# Sherrington–Kirkpatrick glass: limits and scaling of the replica-symmetric solution

## 1. Model and conventions

- $N$ Ising spins $S_i=\pm1$, every pair coupled:

$$H=-\sum_{i<j}J_{ij}S_iS_j-h\sum_iS_i .$$

- $J_{ij}$: independent, quenched, Gaussian, mean $J_0/N$, variance $J^2/N$, with $J>0$ and $J_0\ge0$.
- $h$ is an energy (moment times field). $\beta=1/(k_BT)$. Energies and entropies are per spin, for $N\to\infty$.
- $\langle\dots\rangle$ is the average over a standard normal variable $z$.

**Replicas.** Average $Z^n$ over the couplings and decouple the squares with Gaussian fields $q_{ab}$, $m_a$. The weight is $e^{-N\Phi}$ with

$$\Phi=-\frac{n\beta^2J^2}{4}+\frac{\beta^2J^2}{2}\sum_{a<b}q_{ab}^2+\frac{\beta J_0}{2}\sum_am_a^2-\ln\mathrm{Tr}\,e^{L},$$

$$L=\beta^2J^2\sum_{a<b}q_{ab}S^aS^b+\beta\sum_a(J_0m_a+h)S^a .$$

Premises of the replica-symmetric (RS) solution: saddle point before $n\to0$, and $q_{ab}=q$, $m_a=m$. Then $f=\lim_{n\to0} k_BT\,\Phi/n$ is

$$f=-\frac{\beta J^2}{4}(1-q)^2+\frac{J_0m^2}{2}-k_BT\,\langle\ln 2\cosh X\rangle,\qquad X=\beta(J\sqrt q\,z+J_0m+h).$$

Stationarity in $m$ and $q$, with one integration by parts in $z$, gives

$$m=\langle\tanh X\rangle,\qquad q=\langle\tanh^2X\rangle .$$

## 2. Dimensional analysis

Four energies ($k_BT,J,J_0,h$) leave three ratios:

$$t=\frac{k_BT}{J},\qquad j_0=\frac{J_0}{J},\qquad \eta=\frac hJ .$$

Hence $q$ and $m$ depend on $(t,j_0,\eta)$ alone, and $f=J\,\hat f(t,j_0,\eta)$. The mean coupling enters $X$ through the internal field $\eta_i=\eta+j_0m$:

$$X=\frac{\sqrt q\,z+\eta_i}{t}.$$

**Susceptibility.** At $h=0$, $m=0$, the response to the internal field is $\chi_0=\beta(1-q)$, so

$$\chi=\frac{\partial m}{\partial h}=\frac{\chi_0}{1-J_0\chi_0}.$$

**Entropy.** For $m=h=0$, differentiating $f$ at stationary $q$ gives

$$\frac{s}{k_B}=\langle\ln2\cosh X\rangle-\frac{(1-q)(1+3q)}{4t^2},\qquad \frac uJ=-\frac{1-q^2}{2t}.$$

## 3. Temperature at zero field, $m=0$

### High temperature, $t\ge1$

Since $\tanh^2X<X^2$ for $X\ne0$, any $q>0$ would obey $q<q/t^2$. That is impossible here, so $q=0$ and

$$\frac{s}{k_B}=\ln2-\frac1{4t^2},\qquad \frac uJ=-\frac1{2t},\qquad \chi=\frac1{k_BT-J_0}\quad(k_BT>J_0).$$

### Just below $t=1$

For $t<1$ take the branch $q>0$. Let $v=q/t^2$ be the variance of $X$ and $\tau=1-t$. From $\tanh^2X=X^2-\frac23X^4+\frac{17}{45}X^6-\dots$,

$$t^2=1-2v+\tfrac{17}{3}v^2-\dots\;\Rightarrow\; v=\tau+\tfrac73\tau^2+\dots\;\Rightarrow\; q=\tau+\tfrac13\tau^2+O(\tau^3).$$

So $k_BT_g=J$. The susceptibility has a cusp:

$$J\chi_0=\begin{cases}1/t,&t\ge1\\ 1-\tau^2/3+O(\tau^3),&t<1.\end{cases}$$

The slope $d(J\chi_0)/dt$ is $-1$ above and $0$ below.

### Low temperature, $t\to0$

$\mathrm{sech}^2X$ is a peak of width $\sim t$ in $z$:

$$1-q=\langle\mathrm{sech}^2X\rangle=\sqrt{\frac2\pi}\,\frac{t}{\sqrt q}\,[1+O(t^2)]
\;\Rightarrow\; 1-q=\sqrt{\frac2\pi}\,t+\frac{t^2}{\pi}+O(t^3).$$

Therefore $J\chi_0=\sqrt{2/\pi}+t/\pi+O(t^2)$.

The plot below compares the numerical solution of $q=\langle\tanh^2X\rangle$ at $h=m=0$ with the two series for $q$, each through second order. The low-$T$ series follows the solution at small $t$ and drops below it towards $t=1$. The near-$T_g$ series joins it close to $t=1$ and runs above it at small $t$.

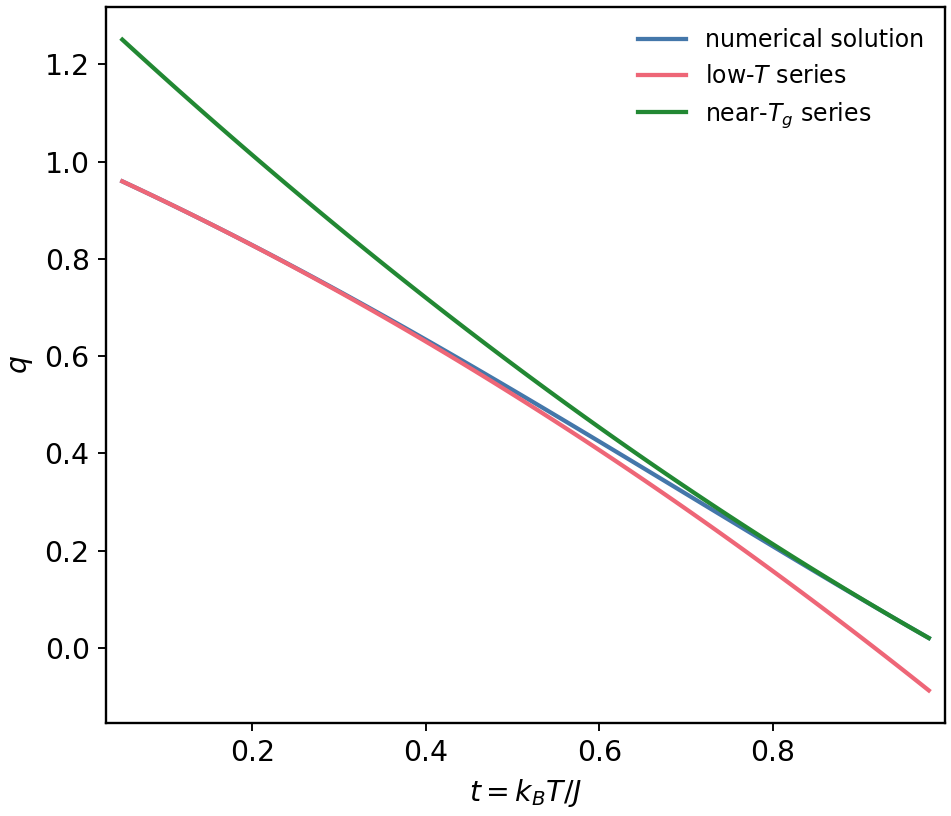

For the free energy, $t\langle\ln2\cosh X\rangle=\sqrt{2q/\pi}+O(t^2)$ and $\sqrt q=1-t/\sqrt{2\pi}+O(t^2)$. Then

$$\frac fJ=-\frac{t}{2\pi}-\sqrt{\frac2\pi}+\frac t\pi+O(t^2)=-\sqrt{\frac2\pi}+\frac{t}{2\pi}+O(t^2).$$

$$\boxed{\;u(0)=-\sqrt{2/\pi}\,J,\qquad s(0)=-\frac{k_B}{2\pi}\;}$$

Discrete states have probabilities at most 1, so their entropy cannot be negative. The RS solution fails at low temperature.

### Crossovers in $t$

- Between the two series for $q$: their difference is $\frac13-\left(\frac53-\sqrt{\frac2\pi}\right)t+\left(\frac13+\frac1\pi\right)t^2$. It stays positive and is smallest at

$$t_\times=\frac{5/3-\sqrt{2/\pi}}{2/3+2/\pi}=0.667.$$

- Sign of the entropy: solving $s=0$ with the formula of section 2 gives $t_s=0.272$.

## 4. Where the solution loses stability

Perturb $q_{ab}$ by $\delta q_{ab}$ with $\sum_b\delta q_{ab}=0$ for each $a$. Such a perturbation does not couple to $m_a$. The second derivative of $\Phi$ needs three averages:

- same pair: $\langle(S^aS^b)^2\rangle=1$;
- pairs sharing one replica: $q$;
- disjoint pairs: $r=\langle\tanh^4X\rangle$.

They combine as $1-2q+r=\langle\mathrm{sech}^4X\rangle$. Up to the factor $\beta^2J^2$, the eigenvalue is

$$\lambda=1-\frac{\langle\mathrm{sech}^4X\rangle}{t^2}.$$

Stability requires $\lambda>0$ (de Almeida–Thouless condition).

**Zero field, all $0<t<1$.** Write $X=az$ with $a=\sqrt q/t$. The Gaussian Poincaré inequality, $\mathrm{Var}\,g\le\langle g'^2\rangle$, is strict for nonlinear $g$. With $g=\tanh az$:

$$a^2t^2=q=\langle\tanh^2az\rangle<a^2\langle\mathrm{sech}^4az\rangle\;\Rightarrow\;\lambda<0 .$$

The instability starts at $T_g$, above the temperature where $s$ changes sign. Its limits are

$$\lambda=-\tfrac43\tau^2+O(\tau^3)\quad(t\to1^-),\qquad \lambda\simeq-\frac{2}{3t}\sqrt{\frac2\pi}\quad(t\to0).$$

## 5. Field

### Near $T_g$: one scaling function

With mean $b=\eta_i/t$ and variance $v$ of $X$,

$$vt^2=v+b^2-2v^2+\tfrac{17}{3}v^3+\dots$$

At leading order $v\to q$, $b\to\eta_i$, $t^2-1\to-2\tau$, where $\tau$ may now have either sign:

$$q=\tfrac12\left(\tau+\sqrt{\tau^2+2\eta_i^2}\right).$$

| Regime | $q$ |
|---|---|
| $\tau>0$, small field | $\tau+\eta_i^2/(2\tau)$ |
| $\tau=0$ | $\eta_i/\sqrt2$ |
| $\tau<0$, small field | $\eta_i^2/(2\lvert\tau\rvert)$ |

The crossover lies at $\eta_i=\lvert\tau\rvert/\sqrt2$, where the two terms under the root are equal.

### Stability line, small field

Setting $\lambda=0$ gives $t^2=1-2v+7v^2+\dots$. The equation for $q$ gives $t^2=1+b^2/v-2v+\frac{17}{3}v^2+\dots$. Subtracting, $b^2=\frac43v^3$, so

$$\eta_i^2=\tfrac43\tau^3 .$$

Near $T_g$, $J\chi_0=1-O(\tau^2)$, hence $m\simeq\eta_i$ and $\eta=(1-j_0)\eta_i$. The applied field on the line is

$$h_{AT}=(J-J_0)\sqrt{\tfrac43}\;\tau^{3/2},\qquad \tau\ll1,\quad \tau^2\ll1-j_0 .$$

### Large field, low temperature

For $\eta_i\gg1$ and $t\to0$, $q\to1$ and $\int\mathrm{sech}^4u\,du=\frac43$ over the real line. Then $\lambda=0$ at

$$t_{AT}\simeq\frac{4}{3\sqrt{2\pi}}\,e^{-\eta_i^2/2}.$$

At $T=0$ the magnetisation is $m=\mathrm{erf}(\eta_i/\sqrt2)$:

- small $\eta_i$: $m\simeq\sqrt{2/\pi}\,\eta_i$;
- large $\eta_i$: $1-m\simeq\sqrt{2/\pi}\,e^{-\eta_i^2/2}/\eta_i$.

## 6. Mean coupling

The state $m=0$ becomes unstable against uniform $m$ when $J_0\chi_0=1$.

- From the paramagnet, $J_0>J$: $k_BT=J_0$.
- From the RS glass near $T_g$: $j_0=1+\tau^2/3+O(\tau^3)$.
- From the RS glass at $T\to0$: $j_0=\sqrt{\pi/2}$.

For $j_0<1$ this instability is absent at every $T>0$. Above $T_g$, $J\chi_0=1/t<1$. Below, integration by parts and the Cauchy–Schwarz inequality give

$$a(1-q)=\langle z\tanh az\rangle\le\sqrt{\langle\tanh^2az\rangle}=at\;\Rightarrow\;J\chi_0\le1 .$$

## 7. Numbers: a diluted model for LiHo$_{0.167}$Y$_{0.833}$F$_4$

**Model.** The formula sets the occupied fraction $x=0.167$ of $N_s$ sites, so $N=xN_s$. Each occupied site carries an Ising spin. Infinite-range Gaussian couplings replace the dipolar ones, with mean $J_{01}/N_s$ and variance $J_1^2/N_s$. Assumed parameters: $J_1/k_B=0.5$ K and $J_{01}/k_B=1$ K. All numbers below belong to this model.

**Scaling with composition.** Insert $N_s=N/x$:

$$J=\sqrt x\,J_1,\qquad J_0=xJ_{01},\qquad j_0=\sqrt x\,\frac{J_{01}}{J_1}.$$

- Glass side, $j_0<1$: $T_g\propto\sqrt x$. Ferromagnetic side, $j_0>1$: ordering temperature $\propto x$.
- They meet at $x_c=(J_1/J_{01})^2=0.250$. The RS boundary at $T\to0$ lies at $\pi x_c/2=0.393$.
- The chosen $x$ is below both.

**Scales.**

- $T_g=J/k_B=0.204$ K; $J_0/k_B=0.167$ K; $j_0=0.817$.
- Series crossover: $0.136$ K. Entropy zero: $0.0555$ K.
- RS ground-state energy: $u(0)/k_B=-0.163$ K.
- RS zero-temperature entropy: $s(0)/k_B=-0.159$.
- $J\chi$ at $T_g$: $1/(1-j_0)=5.47$. At $T\to0$: $2.29$.

**Zero field, three temperatures.** Column $q$ solves $q=\langle\tanh^2X\rangle$ numerically. The next two columns are the series of section 3 through second order.

| $T$ (K) | $t$ | $q$ | $q$, low-$T$ series | $q$, near-$T_g$ series | $s/k_B$ | $\lambda$ |
|---|---|---|---|---|---|---|
| 0.05 | 0.245 | 0.786 | 0.786 | 0.945 | −0.0169 | −1.42 |
| 0.1 | 0.489 | 0.541 | 0.533 | 0.597 | 0.140 | −0.383 |
| 0.18 | 0.881 | 0.123 | 0.0501 | 0.124 | 0.380 | −0.0173 |

- The low-$T$ series is the closer one in the first row, the near-$T_g$ series in the last.
- At 0.05 K the entropy is negative. At the two higher temperatures it is positive, yet $\lambda<0$: a positive entropy does not certify the RS solution.

**Stability field at 0.18 K.** Here $\tau=0.119$, and $\tau^2$ is less than a tenth of $1-j_0$. The leading formula gives $h_{AT}/k_B=0.00177$ K. Below this applied field the RS solution is unstable at this order; above it, $\lambda>0$.